# The charge neutrality level as the zero of the Green function

**Lecturer:** The charge neutrality level of an oxide is the position of the Fermi level at which the oxide, in contact with an electron reservoir, holds as many electrons as it does when isolated. We will show that for a weak, uniform contact it is the zero of the averaged Green function in the gap.

**Student:** A Green function is the inverse of a matrix, and neutrality is a count of electrons. What premises connect the two?

**Lecturer:** There are three.

1. The electrons are independent, at zero temperature, with two spin states per orbital. The oxide has $M$ formula units and a fixed Hamiltonian $H$ in a finite orthonormal set of orbitals. Energies are referred to the oxide's own bands, so a uniform electrostatic shift drops out.
2. The spectrum has a gap from $E_v$ to $E_c$. Per formula unit and spin, $N_v$ states lie below the gap and $N_c$ above it, with $N=N_v+N_c$. In the isolated, neutral oxide the lower states are full and the upper ones empty.
3. Each orbital couples with the same strength to its own continuum of reservoir states. These continua are infinitely wide, have constant density, and are filled up to a Fermi level $\mu$ inside the gap.

Let $\rho(\varepsilon)$ be the density of eigenstates of $H$ per formula unit and spin. The averaged Green function is the trace of the resolvent per formula unit. Taking the trace in the eigenbasis gives

$$g(E)=\frac1M\,\mathrm{Tr}\,(E-H)^{-1}=\int\frac{\rho(\varepsilon)}{E-\varepsilon}\,d\varepsilon . \tag{1}$$

## Counting the electrons

**Student:** But $\rho$ vanishes in the gap. Moving $\mu$ there fills nothing, so every position should be neutral.

**Lecturer:** The contact puts spectral weight into the gap. Couple an orbital by a matrix element $t$ to a continuum of density $D$ extending from $-W$ to $W$. Eliminating the continuum amplitudes from the Schrödinger equation adds to the orbital's energy the self-energy

$$\Sigma(E)=D|t|^2\int_{-W}^{W}\frac{dx}{E+i0-x}=D|t|^2\left[\ln\frac{W+E}{W-E}-i\pi\right].$$

For $W\to\infty$ the logarithm vanishes and $\Sigma=-i\Gamma$, with $\Gamma=\pi D|t|^2$. By premise 3 the self-energy is a multiple of the unit matrix, so it commutes with $H$. An eigenstate of energy $\varepsilon$ therefore acquires the spectral density

$$-\frac1\pi\,\mathrm{Im}\,\frac{1}{E-\varepsilon+i\Gamma}=\frac1\pi\,\frac{\Gamma}{(E-\varepsilon)^2+\Gamma^2},$$

a Lorentzian of unit area and half-width $\Gamma$. Its occupation is the area below $\mu$:

$$f(\varepsilon)=\frac12+\frac1\pi\arctan\frac{\mu-\varepsilon}{\Gamma}=\theta(\mu-\varepsilon)-\frac1\pi\arctan\frac{\Gamma}{\mu-\varepsilon}.$$

Here $\theta$ is the unit step, and the second form uses $\arctan y+\arctan(1/y)=(\pi/2)\,\mathrm{sgn}\,y$.

**Student:** So a valence state loses the part of its tail above $\mu$, and a conduction state gains the part below $\mu$.

**Lecturer:** Yes, and the step function is the occupation in the isolated oxide. Subtract it, sum over the states and multiply by two for spin. The excess number of electrons per formula unit is

$$\delta n(\mu)=-\frac2\pi\int\rho(\varepsilon)\arctan\frac{\Gamma}{\mu-\varepsilon}\,d\varepsilon . \tag{2}$$

Replacing the arctangent by its argument turns the integral into Eq. (1):

$$\delta n(\mu)=-\frac{2\Gamma}{\pi}\,g(\mu)+R . \tag{3}$$

**Student:** You have hidden the error in $R$. How large is it?

**Lecturer:** Since $y-\arctan y=\int_0^y s^2\,ds/(1+s^2)$, the difference is at most $|y|^3/3$ in magnitude. If $d$ is the distance from $\mu$ to the nearer band edge, every state has $|\mu-\varepsilon|\ge d$, and

$$|R|\le\frac{2N}{3\pi}\left(\frac{\Gamma}{d}\right)^3 .$$

Thus $\delta n/\Gamma$ tends to $-2g(\mu)/\pi$ as $\Gamma\to0$. In that limit the neutrality condition is

$$g(\mu)=0 . \tag{4}$$

**Student:** That equation could have several solutions, or none.

**Lecturer:** In the gap, differentiation under the integral gives

$$g'(E)=-\int\frac{\rho(\varepsilon)}{(E-\varepsilon)^2}\,d\varepsilon<0,$$

so there is at most one zero. There is one if $g$ is positive just above $E_v$ and negative just below $E_c$. A density of states that jumps to a finite value at each edge ensures this, because $g$ then diverges logarithmically to $+\infty$ at $E_v$ and to $-\infty$ at $E_c$. By Eq. (3), to first order in $\Gamma$, a Fermi level above the zero makes the oxide negative, and one below it makes the oxide positive.

## Lumping the bands into two levels

**Lecturer:** Split $\rho$ into its valence and conduction parts, $\rho_v$ and $\rho_c$, and represent each by one level at its centroid:

$$E_{j0}=\frac{1}{N_j}\int\varepsilon\,\rho_j(\varepsilon)\,d\varepsilon,\qquad j=v,c .$$

**Student:** Why the centroids? The states at the band edges have the smallest denominators.

**Lecturer:** The centroid removes the error of first order in the bandwidth. With $u=\varepsilon-E_{j0}$, we have the identity

$$\frac{1}{E-\varepsilon}=\frac{1}{E-E_{j0}}+\frac{u}{(E-E_{j0})^2}+\frac{u^2}{(E-E_{j0})^2(E-\varepsilon)} .$$

On integration with $\rho_j$ the middle term vanishes by the definition of the centroid. Hence $g=g_L+r_v+r_c$, where

$$g_L(E)=\frac{N_v}{E-E_{v0}}+\frac{N_c}{E-E_{c0}},\qquad r_j=\frac{1}{(E-E_{j0})^2}\int\frac{u^2\rho_j(\varepsilon)}{E-\varepsilon}\,d\varepsilon . \tag{5}$$

Lumping is the further premise that we drop $r_v$ and $r_c$. In the gap $r_v$ is positive and $r_c$ negative. Because the Green function decreases with energy, restoring the valence width raises the zero and restoring the conduction width lowers it.

Now set $g_L=0$ and multiply by both denominators:

$$N_v(E-E_{c0})+N_c(E-E_{v0})=0 .$$

The solution is the neutrality level of the two-level model,

$$\boxed{E_0=\frac{N_vE_{c0}+N_cE_{v0}}{N_v+N_c}} \tag{6}$$

It lies between the centroids. Premise 3 further requires $E_v<E_0<E_c$, which has to be checked for the bands at hand.

**Student:** The weights look crossed. An average would pair $N_v$ with $E_{v0}$, and more valence states would pull the level down.

**Lecturer:** That pairing gives the mean energy of the spectrum, whereas Eq. (6) balances lost electrons against gained ones. Write $\Delta=E_{c0}-E_{v0}$. The distances from the zero to the two levels are

$$a=E_0-E_{v0}=\frac{N_v}{N}\Delta,\qquad b=E_{c0}-E_0=\frac{N_c}{N}\Delta .$$

To first order the valence level loses $2\Gamma N_v/(\pi a)$ electrons and the conduction level gains $2\Gamma N_c/(\pi b)$. If $N_v$ grows at fixed $\mu$, the loss exceeds the gain, and $\mu$ must rise to restore the balance. At fixed levels,

$$\frac{\partial E_0}{\partial N_v}=\frac{N_c\Delta}{N^2}>0,\qquad E_0-\frac{E_{v0}+E_{c0}}{2}=\frac{N_v-N_c}{2N}\,\Delta .$$

A larger valence weight pushes the neutrality level upward.

## How the contact enters

**Student:** The contact has disappeared from Eq. (6). Is the level then a property of the oxide alone?

**Lecturer:** It is under premise 3 and to first order in $\Gamma$. If the valence and conduction states have different half-widths $\Gamma_v$ and $\Gamma_c$, the same expansion multiplies each term of $g_L$ by its own half-width. The weights in Eq. (6) then become $N_v\Gamma_v$ and $N_c\Gamma_c$, and the ratio of the couplings remains in the result.

**Student:** And if the coupling is uniform but finite?

**Lecturer:** Keep the cubic term of the arctangent in Eq. (2), and expand $g_L$ about $E_0$. To order $\Gamma^2$, neutrality of the two levels requires

$$g_L'(E_0)\,(\mu-E_0)=\frac{\Gamma^2}{3}\left(\frac{N_v}{a^3}-\frac{N_c}{b^3}\right).$$

Inserting $a$ and $b$ gives

$$g_L'(E_0)=-\frac{N^3}{N_vN_c\Delta^2},\qquad \frac{N_v}{a^3}-\frac{N_c}{b^3}=-\frac{N^3\,(N_v^2-N_c^2)}{N_v^2N_c^2\Delta^3},$$

and therefore

$$\mu-E_0=\frac{\Gamma^2}{3\Delta}\,\frac{N_v^2-N_c^2}{N_vN_c}+O(\Gamma^4). \tag{7}$$

## A model of HfO₂

**Lecturer:** Assume a basis of three $p$ orbitals on each of the two oxygen atoms and five $d$ orbitals on the hafnium atom, with the $p$-derived bands full and the $d$-derived bands empty. Then $N_v$ = 6 and $N_c$ = 5.

**Student:** If $p$ and $d$ orbitals mix, why should the weights be integers?

**Lecturer:** The trace counts each eigenstate once, whatever its composition. The eigenvalues move continuously as the mixing is switched on, so the number below the gap stays fixed provided the gap stays open, which we assume.

Put $E_v=0$. Assume a gap $E_g$ = 6 eV, constant densities of states over a valence width $W_v$ = 5 eV and a conduction width $W_c$ = 4 eV, and $\Gamma$ = 0.5 eV. The results belong to this model with its assumed parameters.

The centroids are $E_{v0}=-W_v/2$ = -2.50 eV and $E_{c0}=E_g+W_c/2$ = 8.00 eV. Equation (6) gives $E_0$ = 3.23 eV, inside the gap. The excess valence weight has lifted it by 0.48 eV from the midpoint of the centroids, 2.75 eV.

**Student:** Each band is more than half as wide as the gap. I would like to see the answer without lumping.

**Lecturer:** For constant densities of states, Eq. (1) integrates to

$$g(E)=\frac{N_v}{W_v}\ln\frac{E+W_v}{E}-\frac{N_c}{W_c}\ln\frac{E_g+W_c-E}{E_g-E}. \tag{8}$$

Equation (2) can be integrated too, since $y\arctan(\Gamma/y)+\tfrac12\Gamma\ln(y^2+\Gamma^2)$ is an antiderivative of $\arctan(\Gamma/y)$. Finding the two roots numerically completes the comparison.

The plot below follows $g_L$ and the $g$ of Eq. (8) across the model's gap of 6 eV, together with $-\pi\,\delta n/(2\Gamma)$ from Eq. (2) at $\mu=E$ for the same finite bands and $\Gamma$ = 0.5 eV. The curves separate near the band edges, where $g$ diverges logarithmically and the other two stay finite. Yet all three cross zero close to $E_0$ = 3.23 eV, with the oxide positive for a Fermi level below the crossing and negative for one above it.

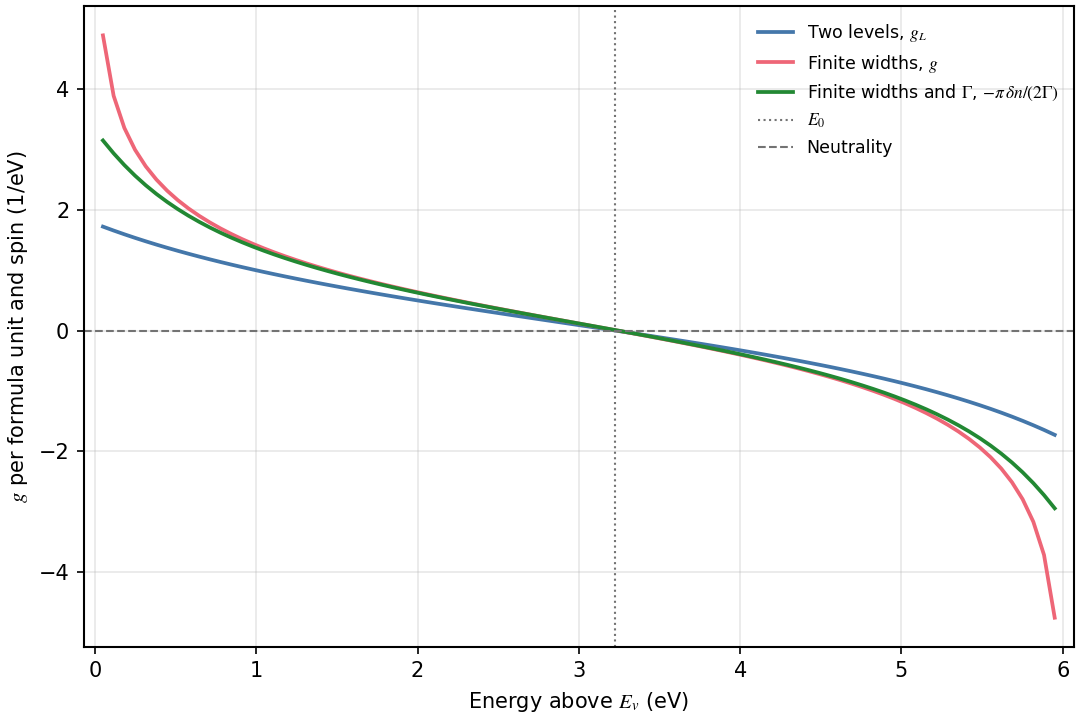

| Bands | Contact | Neutrality level above $E_v$ (eV) |
|---|---|---|
| Two levels | $\Gamma\to0$, Eq. (6) | 3.227 |
| Two levels | order $\Gamma^2$, Eq. (7) | 3.230 |
| Finite widths | $\Gamma\to0$, zero of Eq. (8) | 3.241 |
| Finite widths | finite $\Gamma$, zero of Eq. (2) | 3.244 |

**Student:** Does the agreement mean that $r_v$ and $r_c$ each have so little effect, or do they cancel?

**Lecturer:** They largely cancel for these widths. Restoring the valence width alone raises the zero by 0.17 eV, and restoring the conduction width alone lowers it by 0.15 eV. With both widths and the finite $\Gamma$, the level differs from Eq. (6) by 0.017 eV, less than a tenth of the lift caused by the unequal weights. By Eq. (6), the model oxide is neutral when the Fermi level lies 3.23 eV above its valence-band edge and 2.77 eV below its conduction-band edge.